# Zero-misfit composition of Si–Ge–C on silicon

Two solutes that change the lattice parameter of a host in opposite senses can cancel each other. For the alloy $\mathrm{Si}_{1-x-y}\mathrm{Ge}_x\mathrm{C}_y$ on a silicon substrate, linear lattice parameters give cancellation at one fixed ratio of the solutes:

$$
\frac{x}{y}=r,\qquad r=\frac{a_\mathrm{Si}-a_\mathrm{C}}{a_\mathrm{Ge}-a_\mathrm{Si}} .
$$

This page derives the ratio, shows that it is also the condition for zero stress, and works out what an error in composition does. The same steps then give the ratio of tin to silicon in SiGeSn matched to germanium.

## Conventions and premises

**Composition.** The fractions $x$ and $y$ count Ge and C atoms among all atoms of the layer, so that silicon has the fraction $1-x-y$. They obey $x\ge 0$, $y\ge 0$ and $x+y\le 1$.

**Lattice parameters.** $a_\mathrm{Si}$, $a_\mathrm{Ge}$ and $a_\mathrm{C}$ are the cubic lattice parameters of the pure elements in the diamond structure, all at the same temperature. $a_L$ is the parameter that the alloy layer would have if it were free of stress. $a_S$ is the parameter of the substrate.

**Misfit.** The misfit is the in-plane strain that the layer needs in order to fit the substrate, referred to the layer's own stress-free state:

$$
e=\frac{a_S-a_L}{a_L}.
$$

Positive $e$ means a layer under tension, negative $e$ a layer under compression.

The derivation uses these premises:

1. All Ge and C atoms sit on lattice sites, distributed at random.
2. Vegard's law holds: $a_L$ is the average of the elemental parameters, weighted by composition.
3. The parameters are ordered as $a_\mathrm{C}<a_\mathrm{Si}<a_\mathrm{Ge}$.
4. The layer is coherent with a (001) substrate that keeps its own lattice parameter. The top surface is free.
5. The layer is a stable cubic solid and obeys linear elasticity.

## Step 1: the deviation from silicon

Premise 2 reads

$$
a_L=(1-x-y)\,a_\mathrm{Si}+x\,a_\mathrm{Ge}+y\,a_\mathrm{C}.
$$

Subtract $a_\mathrm{Si}$ from both sides and collect the terms in $x$ and $y$:

$$
a_L-a_\mathrm{Si}=x\,(a_\mathrm{Ge}-a_\mathrm{Si})+y\,(a_\mathrm{C}-a_\mathrm{Si}).
$$

Define two differences, both positive by premise 3:

$$
\Delta_\mathrm{Ge}=a_\mathrm{Ge}-a_\mathrm{Si},\qquad
\Delta_\mathrm{C}=a_\mathrm{Si}-a_\mathrm{C}.
$$

The deviation becomes

$$
a_L-a_\mathrm{Si}=x\,\Delta_\mathrm{Ge}-y\,\Delta_\mathrm{C}.
$$

Germanium expands the lattice by $\Delta_\mathrm{Ge}$ per unit of fraction, and carbon contracts it by $\Delta_\mathrm{C}$ per unit of fraction.

## Step 2: the zero-misfit line

On silicon, $a_S=a_\mathrm{Si}$. Since $a_L>0$, the misfit vanishes if and only if $a_L=a_\mathrm{Si}$, which means

$$
x\,\Delta_\mathrm{Ge}=y\,\Delta_\mathrm{C}.
$$

For $y>0$, division by $y\,\Delta_\mathrm{Ge}$ gives

$$
\boxed{\frac{x}{y}=\frac{\Delta_\mathrm{C}}{\Delta_\mathrm{Ge}}=r}
$$

In the composition plane this is a straight line through pure silicon. One carbon atom compensates $r$ germanium atoms, whatever the total solute content on the line.

For a chosen Ge fraction, the required carbon fraction is $y=x/r$. The constraint $x+y\le1$ then reads $x(1+1/r)\le 1$, so a solution exists for

$$
x\le\frac{r}{1+r}.
$$

There is a second way to read the condition. Rearranging $x(a_\mathrm{Ge}-a_\mathrm{Si})=y(a_\mathrm{Si}-a_\mathrm{C})$ gives

$$
\frac{x\,a_\mathrm{Ge}+y\,a_\mathrm{C}}{x+y}=a_\mathrm{Si}.
$$

The solutes, averaged among themselves, have the lattice parameter of the atoms they replace. Adding more of this mixture therefore leaves $a_L$ unchanged.

### If germanium is counted without carbon

A Ge content may instead be stated as the fraction $q$ among the Si and Ge atoms alone. These atoms make up the fraction $1-y$ of the layer, so $x=q(1-y)$. Inserting this into $x=ry$ gives

$$
q(1-y)=ry\quad\Longrightarrow\quad y=\frac{q}{r+q}.
$$

For the same numerical Ge content, this is less carbon than $q/r$, because the denominator is larger. The convention must therefore be stated along with the composition.

## Step 3: zero misfit means zero stress

Take axes along the cube edges, with $z$ normal to the surface. Coherence fixes $\varepsilon_{xx}=\varepsilon_{yy}=e$ and $\varepsilon_{xy}=0$. The other shear strains enter the energy as squares with a positive coefficient, so they vanish at the minimum. Write $w=\varepsilon_{zz}$. The elastic energy per volume is

$$
u=\tfrac12 C_{11}(2e^2+w^2)+C_{12}(e^2+2ew).
$$

The free surface lets $w$ adjust until the normal stress is zero:

$$
\frac{\partial u}{\partial w}=C_{11}w+2C_{12}e=0
\quad\Longrightarrow\quad
w=-\frac{2C_{12}}{C_{11}}\,e .
$$

Insert this into $u$. The terms containing $w$ contribute $2C_{12}^2e^2/C_{11}-4C_{12}^2e^2/C_{11}$, and therefore

$$
u=M e^2,\qquad
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}
=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}.
$$

The in-plane stress follows from Hooke's law:

$$
\sigma=C_{11}e+C_{12}e+C_{12}w=Me .
$$

A stable cubic solid has $C_{11}-C_{12}>0$ and $C_{11}+2C_{12}>0$. Twice the first expression plus the second is $3C_{11}$, so $C_{11}>0$ as well. Hence $M>0$. Stress and elastic energy vanish if and only if $e=0$, and the line of step 2 is the line of unstressed layers.

### The lattice parameter along the normal

The strained layer has the parameter $a_\perp=a_L(1+w)$ along $z$. With $a_Le=a_S-a_L$,

$$
a_\perp=a_L-\frac{2C_{12}}{C_{11}}(a_S-a_L),
$$

and after subtraction of $a_S$

$$
a_\perp-a_S=\left(1+\frac{2C_{12}}{C_{11}}\right)(a_L-a_S).
$$

The bracket equals $(C_{11}+2C_{12})/C_{11}$ and is positive. A layer with $a_\perp=a_S$ therefore has zero misfit, and the sign of $a_\perp-a_S$ tells which solute is in excess: positive for germanium, negative for carbon.

### The ratio must hold at every depth

Consider two sublayers with equal numbers of atoms, $\mathrm{Si}_{1-2x}\mathrm{Ge}_{2x}$ and $\mathrm{Si}_{1-2y}\mathrm{C}_{2y}$, with $x=ry>0$. Their mean composition lies on the zero-misfit line. Their deviations from $a_\mathrm{Si}$ are $+2x\Delta_\mathrm{Ge}$ and $-2y\Delta_\mathrm{C}$, which add to zero. Yet each sublayer has $e\neq0$ and stores a positive energy $Me^2$ per volume, with its own $M$. A correct average does not make the stack free of stress. A graded layer is free of stress throughout if $x(z)=r\,y(z)$ at every depth $z$.

## Step 4: errors in composition

Let the carbon fraction fall short of the balanced value by $\delta$, so that $y=x/r-\delta$. The deviation of step 1 becomes

$$
a_L-a_\mathrm{Si}=x\Delta_\mathrm{Ge}-\frac{x}{r}\Delta_\mathrm{C}+\delta\,\Delta_\mathrm{C}
=\delta\,\Delta_\mathrm{C},
$$

because the first two terms cancel. The misfit is

$$
e=-\frac{\delta\,\Delta_\mathrm{C}}{a_\mathrm{Si}+\delta\,\Delta_\mathrm{C}}.
$$

An excess $\delta$ of germanium at the balanced carbon fraction gives $a_L-a_\mathrm{Si}=\delta\,\Delta_\mathrm{Ge}$ instead. For equal errors in atomic fraction, the carbon error shifts the lattice parameter $r$ times as much.

The ratio itself depends on the elemental parameters through

$$
\frac{\partial r}{\partial a_\mathrm{Ge}}=-\frac{r}{\Delta_\mathrm{Ge}},\qquad
\frac{\partial r}{\partial a_\mathrm{Si}}=\frac{1+r}{\Delta_\mathrm{Ge}},\qquad
\frac{\partial r}{\partial a_\mathrm{C}}=-\frac{1}{\Delta_\mathrm{Ge}}.
$$

Each derivative has the difference $\Delta_\mathrm{Ge}$ in its denominator. A small $\Delta_\mathrm{Ge}$ thus amplifies errors in the lattice parameters.

## Step 5: other hosts and substrates

**SiGeSn on germanium.** Write the alloy as $\mathrm{Ge}_{1-p-s}\mathrm{Si}_p\mathrm{Sn}_s$ and assume $a_\mathrm{Si}<a_\mathrm{Ge}<a_\mathrm{Sn}$, with $a_\mathrm{Sn}$ the parameter of tin in the diamond structure. Vegard's law gives

$$
a_L-a_\mathrm{Ge}=s\,(a_\mathrm{Sn}-a_\mathrm{Ge})-p\,(a_\mathrm{Ge}-a_\mathrm{Si}).
$$

Setting this to zero yields the ratio of tin to silicon:

$$
\frac{s}{p}=\frac{a_\mathrm{Ge}-a_\mathrm{Si}}{a_\mathrm{Sn}-a_\mathrm{Ge}} .
$$

The host now is germanium, and silicon plays the part of the small solute.

**The same alloy on silicon.** Relative to silicon, both Ge and Sn expand the lattice. The deviation $a_L-a_\mathrm{Si}$ is then a sum of non-negative terms and vanishes for pure silicon alone. Compensation requires solutes of opposite sign.

**SiGeC on a substrate other than silicon.** The condition $a_L=a_S$ becomes

$$
x=r\,y+\frac{a_S-a_\mathrm{Si}}{\Delta_\mathrm{Ge}}.
$$

The slope is still $r$, but the line misses pure silicon. The ratio $x/y$ then varies along it. A fixed ratio requires a substrate with the lattice parameter of the host.

## Numerical illustration: 10 percent Ge on Si(001)

The layer is a model alloy with $x$ = 10 percent, counted among all atoms. Its elemental lattice parameters are assumed, rounded values: $a_\mathrm{Si}$ = 5.43 Å, $a_\mathrm{Ge}$ = 5.66 Å and $a_\mathrm{C}$ = 3.57 Å. The layer is further assumed to have the elastic constants of silicon, $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (compiled values, Oses 2018). All results below belong to this model.

**Ratio.** The differences are $\Delta_\mathrm{C}$ = 1.86 Å and $\Delta_\mathrm{Ge}$ = 0.230 Å, so

$r=\Delta_\mathrm{C}/\Delta_\mathrm{Ge}$ = 8.09.

**Carbon fraction.** The balanced layer needs $y=x/r$ = 1.24 percent carbon. Silicon makes up the remaining 88.76 percent.

**Check.** Germanium expands the lattice by $x\Delta_\mathrm{Ge}$ = 0.0230 Å, and carbon contracts it by $y\Delta_\mathrm{C}$ = 0.0230 Å. The two cancel.

**Stress.** The elastic constants give $M$ = 180 GPa. The table compares the balanced layer with one that has no carbon and with one whose carbon fraction is 0.1 percentage points too low.

| Layer | $a_L$ (Å) | $e$ (percent) | $\sigma$ (GPa) |
|---|---|---|---|
| no carbon | 5.4530 | −0.422 | −0.760 |
| balanced | 5.4300 | 0 | 0 |
| carbon too low | 5.4319 | −0.0342 | −0.0617 |

The negative signs denote compression. Without carbon, the parameter along the normal is $a_\perp$ = 5.4708 Å, which exceeds $a_\mathrm{Si}$ as step 3 requires for excess germanium.

Compared with the layer of 10 percent Ge, layers with half and twice as much Ge reach zero misfit at half and twice the carbon fraction. The curves show the misfit $e$ on silicon against the carbon fraction $y$, each at a fixed Ge fraction $x$ and with the assumed lattice parameters. Each curve rises from compression through zero at $y=x/r$ into tension.

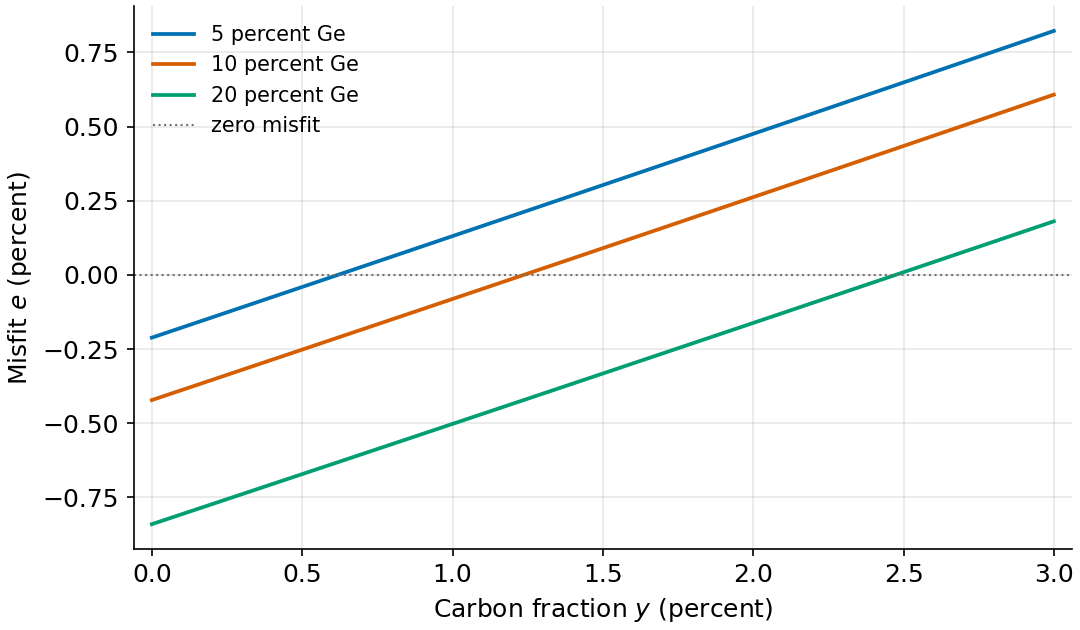

**Counting convention.** If the 10 percent referred to Si and Ge atoms alone, the balanced carbon fraction would be $q/(r+q)$ = 1.22 percent.

**Effect of the assumed parameters.** Raising $a_\mathrm{Ge}$ by 0.01 Å, with the other two parameters fixed, changes $r$ from 8.09 to 7.75. The carbon fraction for zero misfit then becomes 1.29 percent.